\section*{Appendix: Contour Green's function of independent fermions and the inference of a field impulse}

\subsection*{1. Contour function}

The contour $\mathcal C$ runs from $t_0$ along a forward branch, returns to $t_0$ along a backward branch, and then descends to $t_0-i\hbar\beta$, with $\beta=1/k_{\mathrm B}T$. The symbol $\theta(z,z')$ equals 1 if $z$ lies later on $\mathcal C$ than $z'$, and 0 if it lies earlier. The Hamiltonian is quadratic and conserves particle number,
\begin{equation}
\hat H(z)=\sum_{ij}h_{ij}(z)\,\hat c_i^\dagger \hat c_j .
\end{equation}
On both real branches $h(z)=h(t)$ is the same Hermitian matrix. On the vertical branch $h(z)=h^{\mathrm M}$ is constant and Hermitian and contains the term $-\mu$. The initial state is $\hat\rho=e^{-\beta\hat H^{\mathrm M}}/Z$, and averages are $\langle\hat A\rangle=\mathrm{Tr}(\hat\rho\hat A)$. The Green's function is defined without a factor $1/\hbar$,
\begin{equation}
G_{ij}(z,z')=-i\langle \mathcal T_{\mathcal C}\,\hat c_i(z)\hat c_j^\dagger(z')\rangle ,
\end{equation}
where exchanging two fermion operators under the ordering $\mathcal T_{\mathcal C}$ gives a minus sign.

Since $[\hat c_i,\hat c_k^\dagger\hat c_l]=\delta_{ik}\hat c_l$, the Heisenberg equation is linear, $i\hbar\,\partial_z\hat c_i(z)=\sum_j h_{ij}(z)\hat c_j(z)$. Let the one-particle propagator obey $i\hbar\,\partial_zU(z,t_0)=h(z)U(z,t_0)$ with $U(t_0,t_0)=1$ at the start of the contour, and let $U(t_0,z)$ be its inverse. Then
\begin{equation}
\hat c_i(z)=\sum_k U_{ik}(z,t_0)\hat c_k,\qquad
\hat c_j^\dagger(z')=\sum_l \hat c_l^\dagger U_{lj}(t_0,z') .
\end{equation}
The average still needed is $(\rho_0)_{kl}=\langle\hat c_l^\dagger\hat c_k\rangle$. From $e^{\beta\hat H^{\mathrm M}}\hat c_k e^{-\beta\hat H^{\mathrm M}}=\sum_m(e^{-\beta h^{\mathrm M}})_{km}\hat c_m$ and the cyclic property of the trace,
\begin{equation}
\rho_0=e^{-\beta h^{\mathrm M}}(1-\rho_0)
\quad\Longrightarrow\quad
\rho_0=f(h^{\mathrm M})=\left(e^{\beta h^{\mathrm M}}+1\right)^{-1}.
\end{equation}
The anticommutator gives $\langle\hat c_k\hat c_l^\dagger\rangle=(1-\rho_0)_{kl}$. Inserting both averages yields, for $z\neq z'$,
\begin{equation}
G(z,z')=-iU(z,t_0)\left[\theta(z,z')(1-\rho_0)-\theta(z',z)\rho_0\right]U(t_0,z') .
\end{equation}
At the end of the contour the two real branches cancel in the propagator, so that $U(t_0-i\hbar\beta,t_0)=e^{-\beta h^{\mathrm M}}$. The relation $e^{-\beta h^{\mathrm M}}(1-\rho_0)=\rho_0$ then gives the antiperiodic boundary condition $G(t_0,z')=-G(t_0-i\hbar\beta,z')$, in which $t_0$ is the starting point.

\subsection*{2. Real-time components}

For $G^>$ the first argument is on the backward branch and the second on the forward branch; for $G^<$ the placement is reversed. The propagator to a real time $t$ is the same on either branch, because the detour beyond $t$ cancels. Hence
\begin{align}
G^>(t,t')&=-iU(t,t_0)(1-\rho_0)U(t_0,t'),\\
G^<(t,t')&=iU(t,t_0)\rho_0U(t_0,t').
\end{align}
Their difference does not contain the initial occupation,
\begin{equation}
G^>(t,t')-G^<(t,t')=-iU(t,t') .
\end{equation}
With $G^{\mathrm R}=\theta(t-t')(G^>-G^<)$ and $G^{\mathrm A}=-\theta(t'-t)(G^>-G^<)$, it follows for $t\neq t'$ that
\begin{equation}
G^{\mathrm R}=-i\theta(t-t')U(t,t'),\qquad
G^{\mathrm R}-G^{\mathrm A}=G^>-G^< .
\end{equation}
With both arguments on the forward branch, the contour order is the time order; on the backward branch it is the reverse. Thus $G^{\mathrm T}=\theta(t-t')G^>+\theta(t'-t)G^<$ and $G^{\overline{\mathrm T}}=\theta(t'-t)G^>+\theta(t-t')G^<$, whose sum is
\begin{equation}
G^{\mathrm T}+G^{\overline{\mathrm T}}=G^>+G^< .
\end{equation}

\subsection*{3. Inverse problem for a metal line}

A model metal line contains independent free electrons of mass $m$, equal to the electron mass. One plane-wave state of fixed spin has wave vector $k>0$ along the line and no transverse component. The initial temperature is $T=300$ K, with standard uncertainty $\sigma_T=1$ K. The chemical potential, measured from the band bottom, is assumed to be $\mu=5$ eV and is held fixed in the inference.

At $t_0$ a uniform electric-field impulse acts along the line. In the gauge without a scalar potential, the vector potential jumps from zero to a constant $A$. The electron charge is $-e$, so the canonical wave vector $k$ is conserved while the kinetic wave vector becomes $k+q$, with $q=eA/\hbar$ and $k+q>0$. Energies are measured from $\mu$:
\begin{equation}
\xi=\frac{\hbar^2k^2}{2m}-\mu,\qquad
E=\frac{\hbar^2(k+q)^2}{2m}-\mu .
\end{equation}
Here $h^{\mathrm M}=\xi$ and $h(t>t_0)=E$. For $t>t'>t_0$ and $s=t-t'$, the components of Section 2 become
\begin{equation}
G^<(s)=if e^{-iEs/\hbar},\qquad
G^>(s)=-i(1-f)e^{-iEs/\hbar},\qquad
f=\frac{1}{e^{\xi/k_{\mathrm B}T}+1}.
\end{equation}

The following values are made for this exercise. They represent the output of a stochastic calculation, rounded to three decimals. The errors of all real and imaginary parts are uncorrelated, have zero mean, and have standard deviation $\sigma=0.004$, rounding included.

\begin{center}
\begin{tabular}{ccccc}
$s$ (fs) & $\mathrm{Re}\,G^<$ & $\mathrm{Im}\,G^<$ & $\mathrm{Re}\,G^>$ & $\mathrm{Im}\,G^>$\\ \hline
$5$ & $0.139$ & $0.194$ & $-0.431$ & $-0.628$\\
$10$ & $0.219$ & $0.087$ & $-0.716$ & $-0.259$\\
$15$ & $0.233$ & $-0.057$ & $-0.732$ & $0.186$\\
$20$ & $0.153$ & $-0.176$ & $-0.498$ & $0.574$
\end{tabular}
\end{center}

The task is to infer $\xi$, $E$ and $q$, together with their standard errors. The phase is made unique by the premise $|E|<\pi\hbar/s_1=414$ meV.

\subsection*{4. Inference}

At each time difference $s_j$, form $D_j=G^>_j-G^<_j$. The model gives $D_j=-ie^{-i\phi_j}$ with $\phi_j=Es_j/\hbar$, and $G^<_j/D_j=-f$. The phase and the occupation therefore separate. All four data have $\mathrm{Re}\,D_j<0$, so the phase in the interval $(0,\pi)$ and the occupation estimate are
\begin{equation}
\phi_j=\frac{\pi}{2}-\arctan\frac{\mathrm{Im}\,D_j}{\mathrm{Re}\,D_j},\qquad
f_j=-\mathrm{Re}\,\frac{G_j^<}{D_j}.
\end{equation}
They take these values:

\begin{center}
\begin{tabular}{cccc}
$s_j$ (fs) & $|D_j|$ & $\phi_j$ (rad) & $f_j$\\ \hline
$5$ & $1.0003$ & $0.6063$ & $0.2386$\\
$10$ & $0.9970$ & $1.2164$ & $0.2363$\\
$15$ & $0.9951$ & $1.8175$ & $0.2410$\\
$20$ & $0.9931$ & $2.4267$ & $0.2348$
\end{tabular}
\end{center}

The premise on $|E|$ fixes $\phi_1$. Each later phase differs from $(s_j/s_1)\phi_1$ by less than $\pi$, so no multiple of $2\pi$ is added. The anticommutator requires $|D_j|=1$ in the absence of errors. To first order the standard deviation of $|D_j|$ is $\sqrt2\,\sigma$, and all four moduli lie within two such deviations of 1.

Minimising $\sum_j(\phi_j-Es_j/\hbar)^2$ gives the energy after the impulse. The mean of the $N=4$ values $f_j$ gives the initial energy through the inverse Fermi function:
\begin{equation}
E=\hbar\,\frac{\sum_js_j\phi_j}{\sum_js_j^2},\qquad
\bar f=\frac1N\sum_jf_j,\qquad
\xi=k_{\mathrm B}T\ln\frac{1-\bar f}{\bar f}.
\end{equation}
The results are $E=79.86$ meV, $\bar f=0.2377$ and $\xi=30.13$ meV. Solving the two energy relations for $k$ and $k+q$ and subtracting gives
\begin{equation}
q=\frac{\sqrt{2m}}{\hbar}\left(\sqrt{\mu+E}-\sqrt{\mu+\xi}\right)
=0.0567\ \mathrm{nm}^{-1}.
\end{equation}

The occupation belongs to $\xi$, although the phase rotates with $E$. An equilibrium state of energy $E$ at the same $T$ and $\mu$ would have the occupation $0.0436$. The inferred $\bar f$ exceeds this by more than ten of the standard errors $\sigma_f$ derived below. Inserting the real-time energy into the Fermi function would thus contradict the data.

The data for $G^<$ follow the oscillation with amplitude $\bar f$, whereas the equilibrium occupation at energy $E$ gives an oscillation of the same phase but much too small an amplitude. The curves are the real and imaginary parts of $G^<(s)=ife^{-iEs/\hbar}$ with $E=79.86$ meV, for $f=\bar f=0.2377$ and for the equilibrium value $f=0.0436$ at $T=300$ K; the points are the tabulated values.

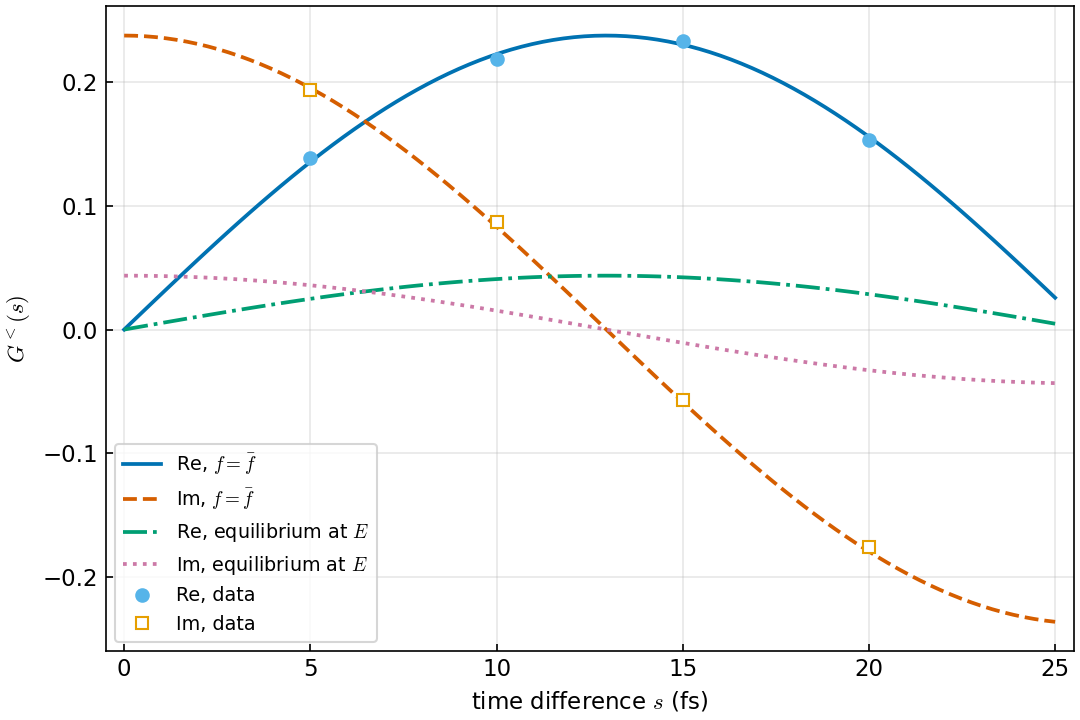

\subsection*{5. Propagation of errors}

Let $\eta_j^{<}=\delta G_j^{<}/D_j$ and $\eta_j^{>}=\delta G_j^{>}/D_j$. Because $|D_j|=1$ at the model point, division by $D_j$ rotates the errors without stretching them. The real and imaginary parts of $\eta_j^<$ and $\eta_j^>$ are therefore uncorrelated, each with variance $\sigma^2$. Linearising $D_j=-ie^{-i\phi_j}$ and $f_j=-\mathrm{Re}(G_j^</D_j)$ gives
\begin{align}
\delta\phi_j&=-\mathrm{Im}\left(\eta_j^>-\eta_j^<\right),\\
\delta f_j&=-\mathrm{Re}\left[(1-f)\eta_j^<+f\eta_j^>\right].
\end{align}
Hence $\mathrm{Var}\,\phi_j=2\sigma^2$ and $\mathrm{Var}\,f_j=[f^2+(1-f)^2]\sigma^2$. Their covariance vanishes, since one error contains imaginary parts and the other real parts. The linear estimators for $E$ and $\bar f$ then have
\begin{equation}
\sigma_E=\frac{\sqrt2\,\hbar\sigma}{\sqrt{\sum_js_j^2}},\qquad
\sigma_f=\sigma\sqrt{\frac{f^2+(1-f)^2}{N}} .
\end{equation}
The derivative of the inverse Fermi function is $\partial\xi/\partial f=-k_{\mathrm B}T/[f(1-f)]$, and $\partial\xi/\partial T=\xi/T$. With the temperature error independent of the data errors,
\begin{equation}
\sigma_\xi^2=\left[\frac{k_{\mathrm B}T\,\sigma_f}{f(1-f)}\right]^2
+\left(\frac{\xi\,\sigma_T}{T}\right)^2 .
\end{equation}
Since $E$ and $\xi$ are uncorrelated to first order, differentiating $q$ yields
\begin{equation}
\sigma_q^2=\frac{m}{2\hbar^2}
\left(\frac{\sigma_E^2}{\mu+E}+\frac{\sigma_\xi^2}{\mu+\xi}\right).
\end{equation}

Evaluated at the estimates, with $f=\bar f$, these formulas give $\sigma_f=0.0016$. The two contributions to $\sigma_\xi$ are $0.23$ meV from the Green's function data and $0.10$ meV from the temperature. The inferred parameters are
\begin{align}
\xi&=(30.13\pm 0.25)\ \mathrm{meV},\\
E&=(79.86\pm 0.14)\ \mathrm{meV},\\
q&=(0.0567\pm 0.0003)\ \mathrm{nm}^{-1}.
\end{align}
The energy supplied by the impulse is $E-\xi=(49.73\pm 0.28)$ meV. These errors are conditional on the assumed $\mu$ and on the independent-electron model.

The error formulas also show how the data constrain the two energies. Longer time differences reduce $\sigma_E$ but leave $\sigma_\xi$ unchanged for fixed $N$ and $\sigma$. With $p=f(1-f)$, the data contribution to $\sigma_\xi$ is
\begin{equation}
\frac{k_{\mathrm B}T\sigma}{\sqrt N}\,\frac{\sqrt{1-2p}}{p},
\end{equation}
which decreases as $p$ grows. Since $p\le1/4$, its minimum at fixed $T$, $\sigma$ and $N$ is $2\sqrt2\,k_{\mathrm B}T\sigma/\sqrt N$, reached at $f=1/2$, where the initial energy equals the chemical potential.